## Structural energy differences at equal repulsion

Two structures, 1 and 2, contain the same atoms and the same number of electrons. Energies refer to the whole cluster, with the separated atoms as zero. Each structure $s$ keeps its shape and varies through one bond length $R$:

$$U_s(R)=U_{\mathrm{rep},s}(R)+U_{\mathrm{bond},s}(R).$$

The repulsion is positive and smooth, and $dU_{\mathrm{rep},s}/dR<0$. The bond energy is smooth, and each equilibrium is a minimum with positive second derivative.

### Problem 1. Repulsion as the coordinate

Replace $R$ by the value $\rho$ of the repulsion, and find the equilibrium condition.

**Solution.** Since $U_{\mathrm{rep},s}$ falls strictly with $R$, the equation $\rho=U_{\mathrm{rep},s}(R)$ has one solution $R_s(\rho)$ for each $\rho$ in its range. Define $B_s(\rho)=U_{\mathrm{bond},s}(R_s(\rho))$. The energy becomes

$$E_s(\rho)=\rho+B_s(\rho),\qquad \frac{dU_s}{dR}=E_s'(\rho)\,\frac{d\rho}{dR}.$$

The factor $d\rho/dR$ is nonzero, so both descriptions have the same stationary points. The equilibrium value $\rho_s$ satisfies

$$B_s'(\rho_s)=-1.$$

At a stationary point $d^2U_s/dR^2=E_s''(\rho)(d\rho/dR)^2$, so a minimum with positive second derivative in $R$ has $B_s''(\rho_s)>0$.

At a given $\rho$ the two structures have equal repulsion and, in general, different bond lengths.

### Problem 2. The structural energy difference theorem

Let $D(\rho)=B_2(\rho)-B_1(\rho)$ and its derivatives be small of first order. Find the difference of the two equilibrium energies through second order.

**Solution.** Connect the structures by

$$E_\lambda(\rho)=\rho+B_1(\rho)+\lambda D(\rho),$$

which is $E_1$ at $\lambda=0$ and $E_2$ at $\lambda=1$. Let $\rho(\lambda)$ be the minimum that starts at $\rho_1$, and let $W(\lambda)=E_\lambda(\rho(\lambda))$. The derivative of $E_\lambda$ with respect to $\rho$ vanishes there, so

$$W'(\lambda)=D(\rho(\lambda)).$$

Differentiating the condition $1+B_1'(\rho)+\lambda D'(\rho)=0$ at $\lambda=0$ gives

$$\rho'(0)=-\frac{D'(\rho_1)}{B_1''(\rho_1)},\qquad W''(0)=-\frac{D'(\rho_1)^2}{B_1''(\rho_1)}.$$

The Taylor expansion, taken to $\lambda=1$, is

$$\Delta U=D(\rho_1)-\frac{D'(\rho_1)^2}{2B_1''(\rho_1)}+\text{third order},\qquad \Delta U=U_2^{\mathrm{eq}}-U_1^{\mathrm{eq}}.$$

Returning to bond lengths, let $R_1$ be the equilibrium length of structure 1 and choose $R_2'$ by equal repulsion. Then, to first order,

$$\boxed{\Delta U\simeq U_{\mathrm{bond},2}(R_2')-U_{\mathrm{bond},1}(R_1),\qquad U_{\mathrm{rep},2}(R_2')=U_{\mathrm{rep},1}(R_1).}$$

This is Pettifor's structural energy difference theorem. The relaxation of structure 2 from $R_2'$ to its own equilibrium length enters in second order, because the energy is stationary at equilibrium.

### Problem 3. Equal repulsion and equal second moments

Each of $N$ atoms has one orbital. The orbitals are orthonormal, their on-site energy is zero, and the hopping integral between atoms $i$ and $j$ is $\beta_{ij}$. The repulsion is $\alpha\sum_{i<j}\beta_{ij}^2$, with the same $\alpha>0$ in both structures. Express the matching condition through the density of states. Then take $n_s$ equal bonds with $\beta=-h$ and

$$h(R)=h_0\,e^{-(R-R_0)/L},$$

and find the matched bond length.

**Solution.** The second moment per atom is $\mu_2=\mathrm{Tr}\,H^2/N$. With a zero diagonal,

$$\mathrm{Tr}\,H^2=\sum_{i\ne j}\beta_{ij}^2=2\sum_{i<j}\beta_{ij}^2,\qquad U_{\mathrm{rep}}=\frac{\alpha N}{2}\,\mu_2 .$$

For equal $N$ and $\alpha$, equal repulsion is therefore the same condition as equal second moment. For equal bonds $U_{\mathrm{rep},s}=\alpha n_sh^2$, and the condition reads

$$n_2h_2'^2=n_1h_1^2,\qquad R_2'=R_1+\frac{L}{2}\ln\frac{n_2}{n_1}.$$

The structure with more bonds is compared at the greater bond length.

### Problem 4. Bond energies of four-atom clusters

Each atom M contributes one s orbital and one electron, as Li and Na do, and as Cu does when its filled d shell is left out of the basis. The four structures are the chain, the square, the rhombus made of two equilateral triangles, and the regular tetrahedron. All bonds within a structure have length $R$, and both hopping and repulsion are restricted to these bonds. Write the bond energy, twice the sum of the two lowest orbital energies, as $-b_sh$, and find $b_s$.

**Solution.** *Chain.* The levels are $-2h\cos(k\pi/5)$ with $k=1,\dots,4$. The two lowest give

$$b=4\left(\cos\frac{\pi}{5}+\cos\frac{2\pi}{5}\right)=2\sqrt5 .$$

*Square.* The levels are $-2h,0,0,2h$. Two electrons occupy the lowest level and two the zero levels, so $b=4$.

*Rhombus.* Let atoms 1 and 3 be joined by the short diagonal. The combinations $(\phi_1+\phi_3)/\sqrt2$ and $(\phi_2+\phi_4)/\sqrt2$ give the block

$$-h\begin{pmatrix}1&2\\2&0\end{pmatrix},\qquad \varepsilon=-\frac{h}{2}\left(1\pm\sqrt{17}\right).$$

The difference of $\phi_1$ and $\phi_3$ has energy $h$, and that of $\phi_2$ and $\phi_4$ has energy 0. The two lowest levels are $-h(1+\sqrt{17})/2$ and 0, so $b=1+\sqrt{17}$.

*Tetrahedron.* Here $H=-h(J-1)$, where $J$ is the matrix of ones with eigenvalues 4, 0, 0, 0. The levels are $-3h$ and, threefold, $h$. Two electrons occupy each of the two energies, so $b=2(3-1)=4$.

With $g_s=b_s/\sqrt{n_s}$, the bond energy at fixed second moment is proportional to $-g_s$:

| Structure | $n_s$ | $b_s$ | $g_s$ |
|---|---|---|---|
| Chain | 3 | $2\sqrt5$ | 2.58 |
| Rhombus | 5 | $1+\sqrt{17}$ | 2.29 |
| Square | 4 | 4 | 2 |
| Tetrahedron | 6 | 4 | 1.63 |

### Problem 5. The order of the four structures

Use the assumed parameters $\alpha=$ 0.8 eV$^{-1}$, $h_0=$ 1 eV, $R_0=$ 3 Å and $L=$ 1.5 Å. Take the chain as structure 1. Find the energies of the other clusters relative to it from the theorem, and compare them with direct minimisation.

**Solution.** For each structure the energy is

$$U_s=\alpha n_sh^2-b_sh.$$

Because $h(R)$ is strictly decreasing, minimising over $h$ is equivalent to minimising over $R$:

$$h_s=\frac{b_s}{2\alpha n_s},\qquad U_s^{\mathrm{eq}}=-\frac{b_s^2}{4\alpha n_s}=-\frac{g_s^2}{4\alpha}.$$

The chain has $h_1=$ 0.932 eV, $R_1=$ 3.11 Å and $U_1^{\mathrm{eq}}=$ −2.08 eV.

*Theorem.* Equal second moments require $\sqrt{n_s}\,h_s'=\sqrt{n_1}\,h_1=g_1/(2\alpha)$. The matched bond energy is $-b_sh_s'=-g_sg_1/(2\alpha)$, and hence

$$\Delta U_{\mathrm{th}}=\frac{g_1(g_1-g_s)}{2\alpha}.$$

*Direct minimisation.* The difference of the two minima is

$$\Delta U=\frac{g_1^2-g_s^2}{4\alpha}=\Delta U_{\mathrm{th}}-\frac{(g_1-g_s)^2}{4\alpha}.$$

The last term agrees with Problem 2. Here $B_s=-g_s\sqrt{\rho/\alpha}$ and $\rho_1=g_1^2/(4\alpha)$, so $D'(\rho_1)=(g_1-g_s)/g_1$ and $B_1''(\rho_1)=2\alpha/g_1^2$. Their combination $-D'^2/(2B_1'')$ is $-(g_1-g_s)^2/(4\alpha)$.

The theorem compares the structures at the equal repulsion $\rho_1$, marked by the vertical line in the plot of $E_s(\rho)=\rho-g_s\sqrt{\rho/\alpha}$ for $\alpha=$ 0.8 eV$^{-1}$. Along this line the height of each curve above the chain's minimum is $\Delta U_{\mathrm{th}}$. The other three curves have their minima at smaller $\rho$, and the descent from the line to each minimum is the second-order term $(g_1-g_s)^2/(4\alpha)$, largest for the tetrahedron.

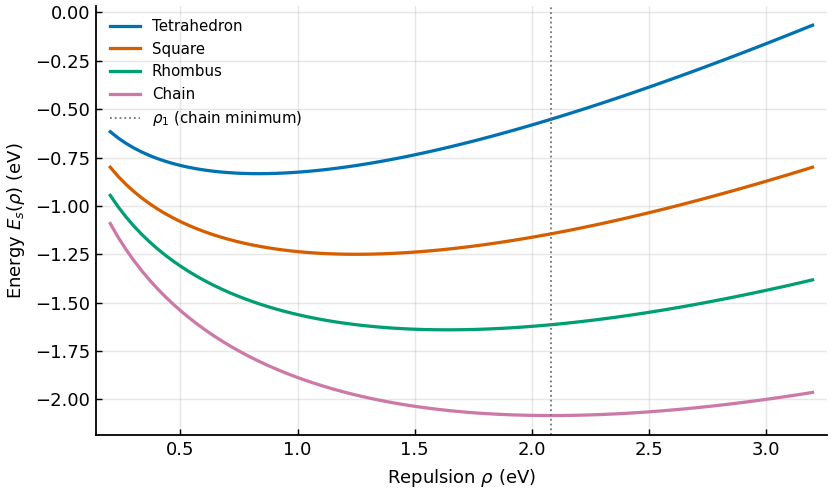

With $x=\Delta U_{\mathrm{th}}/|U_1^{\mathrm{eq}}|$, the same relation reads

$$\frac{\Delta U}{|U_1^{\mathrm{eq}}|}=x-\frac{x^2}{4},$$

so in this model the theorem gives the term of first order in the relative energy difference.

| Structure | Matched length (Å) | $\Delta U_{\mathrm{th}}$ (eV) | $\Delta U$, direct (eV) |
|---|---|---|---|
| Chain | 3.11 | 0 | 0 |
| Rhombus | 3.49 | 0.469 | 0.443 |
| Square | 3.32 | 0.939 | 0.833 |
| Tetrahedron | 3.63 | 1.53 | 1.25 |

Both calculations give the order chain, rhombus, square, tetrahedron, from lowest to highest energy. The order follows from $g_s$ and is the same for every positive $\alpha$, $h_0$ and $L$. It holds for this model, with equal bonds within each structure.

The matching condition decides which structure comes first. At a common bond length the bond energies are $-b_sh$, and the rhombus has the lowest, since its $b_s$ is the largest of the four. That comparison leaves out the repulsion of its two additional bonds relative to the chain, $2\alpha h^2$. At equal second moment the repulsions cancel, and the chain has the lowest energy.